\section*{Impact-parameter sampling in an amorphous target: a wrong rule and its repair}

The first attempt made below to compute the slowing down of phosphorus ions in amorphous germanium is wrong, because it samples the impact parameter $p$ uniformly instead of $p^2$. The wrong attempt and the mended one share the following model.

\subsection*{The model}

Target atoms of mass $M_2$ and atomic number $Z_2$ are at rest, placed at random with uniform mean number density $N$. A nonrelativistic ion of mass $M_1$, atomic number $Z_1$ and laboratory energy $E$ moves in straight flights of fixed length $L$, each ending in one classical elastic binary collision. The impact parameter is the distance of the collision partner from the line of flight. The partner is taken from a cylinder about that line which holds one atom on average:
\begin{equation}
\pi p_{\max}^2 L N = 1 . \label{eq:cyl}
\end{equation}
The length $L$ is a numerical parameter, with reference value $L_0=N^{-1/3}$. The symbol $R$ denotes a random number uniform on $(0,1)$, drawn afresh for each flight.

We assume a Coulomb repulsion cut off at a radius $a$,
\begin{equation}
V(r)=K\left(\frac1r-\frac1a\right)\quad (r<a),\qquad K=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0},
\end{equation}
with $V=0$ beyond. We require $a\le p_{\max}$, that is $L\le 1/(\pi Na^2)$, so that the cylinder is wide enough to include every impact parameter that deflects the ion.

Let $E_c=EM_2/(M_1+M_2)$, $\beta=K/(2aE_c)$, $x=p/a$ and $w=a/r$. For $x<1$ the classical deflection integral gives the centre-of-mass angle $\theta$ as
\begin{equation}
\begin{aligned}
\frac{\theta}{2}&=\frac{\pi}{2}-\int_0^1\frac{x\,dw}{\sqrt{1-x^2w^2}}-\int_1^{w_0}\frac{x\,dw}{\sqrt{1-2\beta(w-1)-x^2w^2}}\\
&=\arccos x-\arctan\frac{x\sqrt{1-x^2}}{x^2+\beta},
\end{aligned}
\end{equation}
where $w_0$ is the positive zero of the radicand in the second integral. The subtraction formula for tangents gives $\tan(\theta/2)=\beta\sqrt{1-x^2}/[(1+\beta)x]$. With $\gamma=4M_1M_2/(M_1+M_2)^2$, the energy passed to the target atom is therefore
\begin{equation}
T=\gamma E\sin^2\frac{\theta}{2}=\gamma E\,g(x),\qquad g(x)=\frac{1-x^2}{1+k^2x^2},\qquad k^2=\frac{1+2\beta}{\beta^2}, \label{eq:T}
\end{equation}
and $T=0$ for $x\ge1$.

The quantity sought is the mean nuclear energy loss per unit path at fixed energy, $Q=\langle T\rangle/L$. Adding an assumed electronic loss $\eta\sqrt{E/E_0}$ per unit path, we define the continuous-slowing-down path length from the implantation energy $E_0$ to a stopping energy $E_f$:
\begin{equation}
s=\int_{E_f}^{E_0}\frac{dE}{Q(E)+\eta\sqrt{E/E_0}} . \label{eq:s}
\end{equation}

For P in Ge we take $Z_1$ = 15, $Z_2$ = 32, $M_1$ = 30.97 amu, $M_2$ = 72.63 amu and $E_0$ = 50 keV. The assumed parameters are $N$ = 44 nm$^{-3}$, $a$ = 0.03 nm, $\eta$ = 200 eV/nm and $E_f$ = 100 eV, so all numerical results belong to this model target. They give $L_0$ = 0.283 nm and, for that flight length, $p_{\max}$ = 0.160 nm. The mass factor is $\gamma$ = 0.838, and at $E_0$ we have $k$ = 3.92.

\subsection*{The wrong attempt}

The impact parameter is random and lies between zero and $p_{\max}$, so the attempt sets
\begin{equation}
p=R\,p_{\max}\qquad\text{(wrong)}. \label{eq:wrong}
\end{equation}
Averaging Eq.~\eqref{eq:T} over $R$, with $x=Rp_{\max}/a$, and eliminating $p_{\max}$ by Eq.~\eqref{eq:cyl} gives
\begin{equation}
Q_{\mathrm w}=\frac{\gamma E a}{Lp_{\max}}\,F(k)=\gamma E a\sqrt{\frac{\pi N}{L}}\;F(k)\qquad\text{(wrong)}, \label{eq:Qw}
\end{equation}
where the subscript w marks results of the wrong rule. The decomposition $g=(1+k^{-2})/(1+k^2x^2)-k^{-2}$ yields
\begin{equation}
F(k)=\int_0^1 g\,dx=\frac{1+k^2}{k^3}\arctan k-\frac{1}{k^2}.
\end{equation}
With $L=L_0$ the wrong answer is $Q_{\mathrm w}$ = 8.17 keV/nm at the implantation energy, and Eq.~\eqref{eq:s} turns it into a path length $s_{\mathrm w}$ = 18.9 nm.

\subsection*{The symptom}

Per unit path the ion passes on average $\pi a^2N$ atoms within the range of the force, and the loss to each is fixed by $E$ and $p$. The loss per unit path must therefore be proportional to $N$ and independent of $L$. Equation~\eqref{eq:Qw} is instead proportional to $\sqrt{N/L}$. Repeating the calculation with other flight lengths, all satisfying $a\le p_{\max}$, exposes the fault:

\begin{center}
\begin{tabular}{cccc}
\hline
$L$ & $p_{\max}$ (nm) & $Q_{\mathrm w}(E_0)$ (keV/nm) & $s_{\mathrm w}$ (nm)\\
\hline
$4L_0$ & 0.0799 & 4.08 & 35.7\\
$L_0$ & 0.160 & 8.17 & 18.9\\
$L_0/4$ & 0.320 & 16.3 & 9.74\\
\hline
\end{tabular}
\end{center}

Each reduction of the step by a factor of four doubles the nuclear loss. As $L\to0$ the loss diverges and the path length tends to zero, although neither the target nor the potential has changed.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:wrong}, which gives equal probability $dp/p_{\max}$ to rings of equal width $dp$ about the line of flight. Such a ring sweeps out the volume $2\pi pL\,dp$, which grows with $p$. Dividing the probability by this volume and using Eq.~\eqref{eq:cyl} gives the density that the wrong rule actually simulates:
\begin{equation}
N_{\mathrm w}(p)=\frac{1}{2\pi pLp_{\max}}=N\,\frac{p_{\max}}{2p}. \label{eq:Nw}
\end{equation}
Atoms are thus moved from the region $p>p_{\max}/2$ towards the line of flight, where the energy transfer is largest. The cylinder still holds one atom, so counting collisions per flight cannot reveal the slip.

\subsection*{The mended derivation}

In a uniform target the mean number of atoms in the ring is $2\pi NLp\,dp$. With one partner per flight, this number must equal the probability $f(p)\,dp$ of choosing the partner there:
\begin{equation}
f(p)=2\pi NLp=\frac{2p}{p_{\max}^2},\qquad 0<p<p_{\max}.
\end{equation}
Equation~\eqref{eq:cyl} normalises this density. Its cumulative distribution is $\pi NLp^2$, and by the inverse-transform theorem we obtain a sample by equating that to $R$:
\begin{equation}
\boxed{\,p=\sqrt{\frac{R}{\pi NL}}=p_{\max}\sqrt R\,} \label{eq:right}
\end{equation}
The uniformly distributed variable is $p^2$. For $L=N^{-1/3}$ the upper limit of the impact parameter is
\begin{equation}
p_{\max}=\frac{N^{-1/3}}{\sqrt\pi}.
\end{equation}
The mean of $(p/p_{\max})^2$ is $1/2$ under Eq.~\eqref{eq:right} and $1/3$ under Eq.~\eqref{eq:wrong}, which distinguishes the two rules without reference to any potential.

The mended loss per unit path is
\begin{equation}
Q=\frac1L\int_0^{a}T f\,dp=N\int_0^a T\,2\pi p\,dp=\pi a^2N\gamma E\,G(k), \label{eq:Q}
\end{equation}
with
\begin{equation}
G(k)=\int_0^1 2x\,g\,dx=\frac{(1+k^{-2})\ln(1+k^2)-1}{k^2}.
\end{equation}
The flight length has cancelled, and $Q$ is the density times the nuclear stopping cross-section $\int T\,2\pi p\,dp$. Both parts of the symptom have disappeared.

\subsection*{The size of the error}

Dividing Eq.~\eqref{eq:Qw} by Eq.~\eqref{eq:Q} gives
\begin{equation}
\frac{Q_{\mathrm w}}{Q}=\frac{p_{\max}}{a}\,\frac{F(k)}{G(k)} .
\end{equation}
Since $g$ decreases on $(0,1)$,
\begin{equation}
F-G=\int_0^{1/2}(1-2x)\,[g(x)-g(1-x)]\,dx>0 .
\end{equation}
Hence $Q_{\mathrm w}/Q>p_{\max}/a\ge1$: the wrong rule overestimates the loss at every energy, and no admissible choice of $L$ compensates for it.

All three curves of the wrong loss $Q_{\mathrm w}$ lie above the mended loss $Q$, and they move up by a factor of two each time the flight length is divided by four. They are plotted against the ion energy from $E_f$ to $E_0$ for P in Ge, with $N$ = 44 nm$^{-3}$, $a$ = 0.03 nm and $L=4L_0$, $L_0$ and $L_0/4$; the single curve of $Q$ holds for all three lengths. The gap widens with energy, and for $L=L_0$ it reaches a factor of 12.2 at 50 keV.

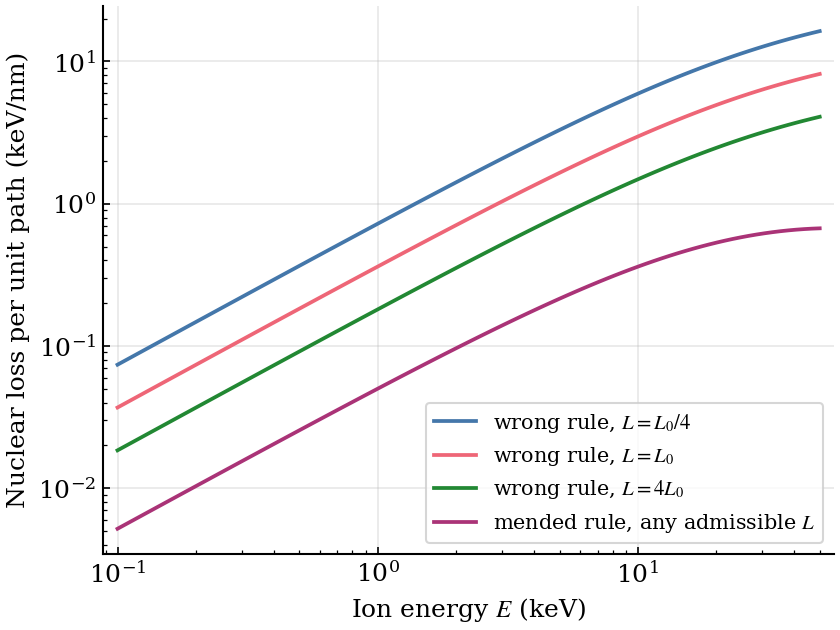

The probability of an impact parameter below a value $p_1\le p_{\max}$ is $p_1/p_{\max}$ under the wrong rule and $(p_1/p_{\max})^2$ under the mended one. By Eq.~\eqref{eq:T}, $\theta>\pi/2$ requires $g>1/2$, or $p<a/\sqrt{k^2+2}$. These large-angle collisions are therefore too frequent by the factor
\begin{equation}
W=\frac{p_{\max}}{a}\sqrt{k^2+2}.
\end{equation}
For the model of P in Ge with $L=L_0$ the results are:

\begin{center}
\begin{tabular}{ccccc}
\hline
$E$ (keV) & $Q$ (keV/nm) & $Q_{\mathrm w}$ (keV/nm) & $Q_{\mathrm w}/Q$ & $W$\\
\hline
2 & 0.0963 & 0.706 & 7.33 & 8.01\\
10 & 0.361 & 2.97 & 8.22 & 10.1\\
50 & 0.671 & 8.17 & 12.2 & 22.2\\
\hline
\end{tabular}
\end{center}

The ratio $Q_{\mathrm w}/Q$ rises from row to row, so a constant rescaling of the nuclear loss cannot repair the wrong rule either. Inserting Eq.~\eqref{eq:Q} into Eq.~\eqref{eq:s} gives $s$ = 117 nm for every admissible flight length, against the wrong value of 18.9 nm at $L=L_0$. Sampling $p$ instead of $p^2$ thus makes the path length of the 50 keV ion in this model too short by a factor of 6.18.